\section*{Removal-limited cycles on a parabolic layer: limits and scaling}

\subsection*{Model and conventions}

Each cycle on Al$_2$O$_3$ has two steps. An HF pulse of length $t_1$ converts oxide to a fluoride layer, and a trimethylaluminium pulse then removes part of that layer. Every thickness below is counted as the thickness of oxide that was consumed to form the layer, so removal of layer and loss of oxide are the same number. A constant volume ratio between fluoride and oxide is absorbed in the rate constant $B$.

The model has three premises:
\begin{itemize}
\item During the HF pulse the layer thickness $y$ grows by diffusion through itself, $dy/dt = B/(2y)$.
\item The trimethylaluminium pulse removes a thickness $r$, or the whole layer if it is thinner than $r$.
\item $B$, $t_1$ and $r$ are the same in every cycle, and the layer does not grow outside the HF pulse.
\end{itemize}

Let $x_n$ be the residual layer after cycle $n$, and $y_n$ the peak thickness that the next HF pulse produces from it. Integrating the growth law gives
\begin{equation}
y_n=\sqrt{x_n^2+Bt_1},\qquad x_{n+1}=\max(0,\;y_n-r).
\end{equation}

\subsection*{Dimensional analysis}

The inputs are $B$ (length$^2$/time), $t_1$ (time), $r$ and the initial layer $x_0$ (lengths). Four quantities in two dimensions leave two groups,
\begin{equation}
\beta=\frac{Bt_1}{r^2},\qquad \frac{x_0}{r}.
\end{equation}
The steady state derived next does not depend on $x_0$, so in units of $r$ it is a function of $\beta$ alone.

\subsection*{Steady state}

A nonzero residual $x^*$ must satisfy $x^*+r=\sqrt{x^{*2}+Bt_1}$. Squaring cancels $x^{*2}$ and leaves
\begin{equation}
x^*=\frac{Bt_1-r^2}{2r},\qquad y^*=x^*+r=\frac{Bt_1+r^2}{2r}.
\end{equation}
This is positive for $\beta>1$. For $\beta\le 1$ the steady residual is zero and the peak is $\sqrt{Bt_1}$. The steady removal per cycle is therefore
\begin{equation}
\Delta=\min\!\left(r,\sqrt{Bt_1}\right).
\end{equation}

\textbf{Convergence for $\beta>1$.} Here $y_n\ge\sqrt{Bt_1}>r$, so the maximum in the recursion never selects zero. Subtracting the fixed-point equation gives
\begin{equation}
x_{n+1}-x^*=\frac{x_n+x^*}{y_n+y^*}\,(x_n-x^*).
\end{equation}
The prefactor lies between 0 and 1, so the residual approaches $x^*$ from one side. Close to $x^*$ the prefactor becomes
\begin{equation}
\lambda=\frac{x^*}{y^*}=\frac{Bt_1-r^2}{Bt_1+r^2}=\frac{\beta-1}{\beta+1}.
\end{equation}
The prefactor is a secant slope of $\sqrt{x^2+Bt_1}$, which is convex in $x$, so it increases with $x_n$. From above, it is thus bounded by its first value, which is below 1. From below, it is at most $\lambda$, and a bare start obeys $x^*-x_n\le\lambda^n x^*$.

\textbf{Convergence for $\beta<1$.} Since $\sqrt{x^2+Bt_1}\le x+\sqrt{Bt_1}$, a surviving layer loses at least $r-\sqrt{Bt_1}$ per cycle. It is gone after a finite number of cycles, and the local factor is zero.

\subsection*{Regimes of each parameter}

\textbf{Pulse length $t_1$ and rate constant $B$.} These enter as the product $Bt_1$. For $\beta\le1$ removal and peak both equal $\sqrt{Bt_1}$, with no correction term. For $\beta\gg1$ removal equals $r$, while
\begin{equation}
y^*=\frac{Bt_1}{2r}\left(1+\frac1\beta\right),\qquad
\lambda=1-\frac2\beta+\frac2{\beta^2}-\dots
\end{equation}
The number of cycles over which a small deviation falls by a factor $e$ is
\begin{equation}
N_e=\frac{1}{\ln(1/\lambda)}=\frac\beta2-\frac1{6\beta}+\dots,
\end{equation}
because $\ln(1/\lambda)=2/\beta+2/(3\beta^3)+\dots$

\textbf{Removal limit $r$.} For $r\ll\sqrt{Bt_1}$ the peak is $Bt_1/(2r)$ with the correction $+r/2$. For $r\ge\sqrt{Bt_1}$ it does not depend on $r$. Just below the crossover, with $r=(1-\delta)\sqrt{Bt_1}$,
\begin{equation}
y^*=\sqrt{Bt_1}\left[1+\frac{\delta^2}{2(1-\delta)}\right],
\end{equation}
so a small shortfall in removal capacity raises the peak in second order, but lowers the removal in first order.

\textbf{Initial layer $x_0$.} For $\beta>1$ and $x_0\ll\sqrt{Bt_1}$, one cycle gives
\begin{equation}
x_1=\sqrt{Bt_1}-r+\frac{x_0^2}{2\sqrt{Bt_1}}+\dots
\end{equation}
The starting layer enters in second order. For $x_0$ much larger than both $\sqrt{Bt_1}$ and $r$,
\begin{equation}
x_0-x_1=r-\frac{Bt_1}{2x_0}+\dots,
\end{equation}
so the layer thins by nearly $r$ in this cycle if also $x_0\gg Bt_1/(2r)$.

\subsection*{Where the crossovers lie}

The steady state changes regime at $\beta=1$, which can be read as a condition on any one parameter:
\begin{equation}
t_c=\frac{r^2}{B},\qquad r_c=\sqrt{Bt_1},\qquad B_c=\frac{r^2}{t_1}.
\end{equation}
As a function of $\beta$, the slope of $\Delta/r$ jumps there from $1/2$ to 0. The slope of $y^*/r$ is $1/2$ on both sides, and its second derivative jumps from $-1/4$ to 0. The crossover is thus a kink in removal and a smooth join in peak thickness. For the initial layer, the two terms under the root are equal at $x_0=\sqrt{Bt_1}$.

The change of regime at $\beta=1$ is plotted for the steady removal, peak and residual, all in units of $r$, so that $\beta$ is the only parameter. Removal stops rising with a kink at the crossover, where the residual starts to grow from zero, while the peak, which is the sum of the two, passes through smoothly.

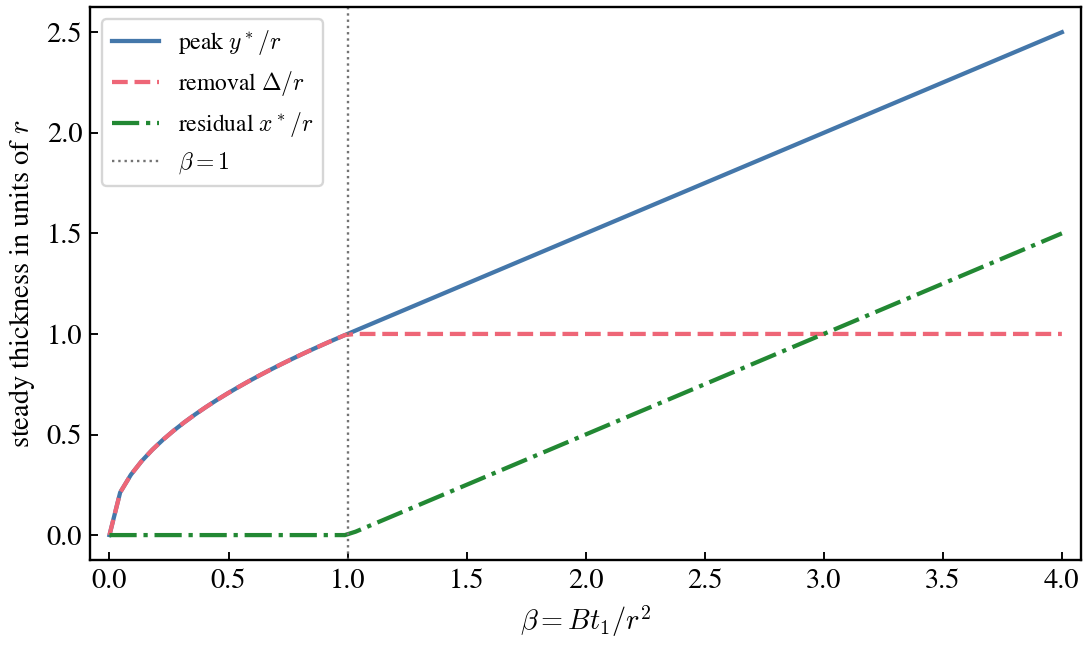

\subsection*{Numbers for HF and trimethylaluminium on Al$_2$O$_3$}

Take an assumed $B=$ 0.004 nm$^2$/s and an assumed $r=$ 0.08 nm. The results below belong to this model. The crossover pulse is $t_c=$ 1.60 s.

\begin{center}
\begin{tabular}{cccccc}
$t_1$ (s) & $\beta$ & $\Delta$ (nm) & $x^*$ (nm) & $y^*$ (nm) & $\lambda$\\ \hline
0.4 & 0.250 & 0.0400 & 0 & 0.0400 & 0\\
2 & 1.25 & 0.08 & 0.0100 & 0.0900 & 0.111\\
8 & 5 & 0.08 & 0.160 & 0.240 & 0.667\\
36 & 22.5 & 0.08 & 0.860 & 0.940 & 0.915
\end{tabular}
\end{center}

Beyond $t_c$ a longer HF pulse removes no more oxide per cycle. It adds to the stored layer at the rate $dx^*/dt_1=B/(2r)=$ 0.0250 nm per second of pulse.

\textbf{Constant removal does not show a steady layer.} Start from a bare surface with $t_1=$ 8 s. Every cycle removes $r$, including the first, because $y_n>r$ throughout. Meanwhile the residual grows from 0.0989 nm after cycle 1 to 0.151 nm after cycle 5, on its way to 0.160 nm. With $t_1=$ 36 s, the bound $\lambda^n$ guarantees a residual within 1 percent of $x^*$ after 52 cycles.

\textbf{Stopping the process.} The last cycle leaves $x^*$ on the surface. Trimethylaluminium pulses without HF between them clear it in $(\beta-1)/2$ steps, rounded up. For $t_1=$ 36 s that is 11 steps. For $\beta\ge1$, the total oxide loss after $n$ cycles from a bare surface and this clearing is $nr+x_n$.

\textbf{Lattice scale.} Consider a model corundum slab with its $c$ axis along the surface normal and $c=$ 12.991 \AA{} (compiled value, Lallet 2009, room temperature presumed). Removing one cell height takes $c/\Delta$ cycles on average in the steady state: 16.2 for $\beta\ge1$, and 32.5 for the 0.4 s pulse.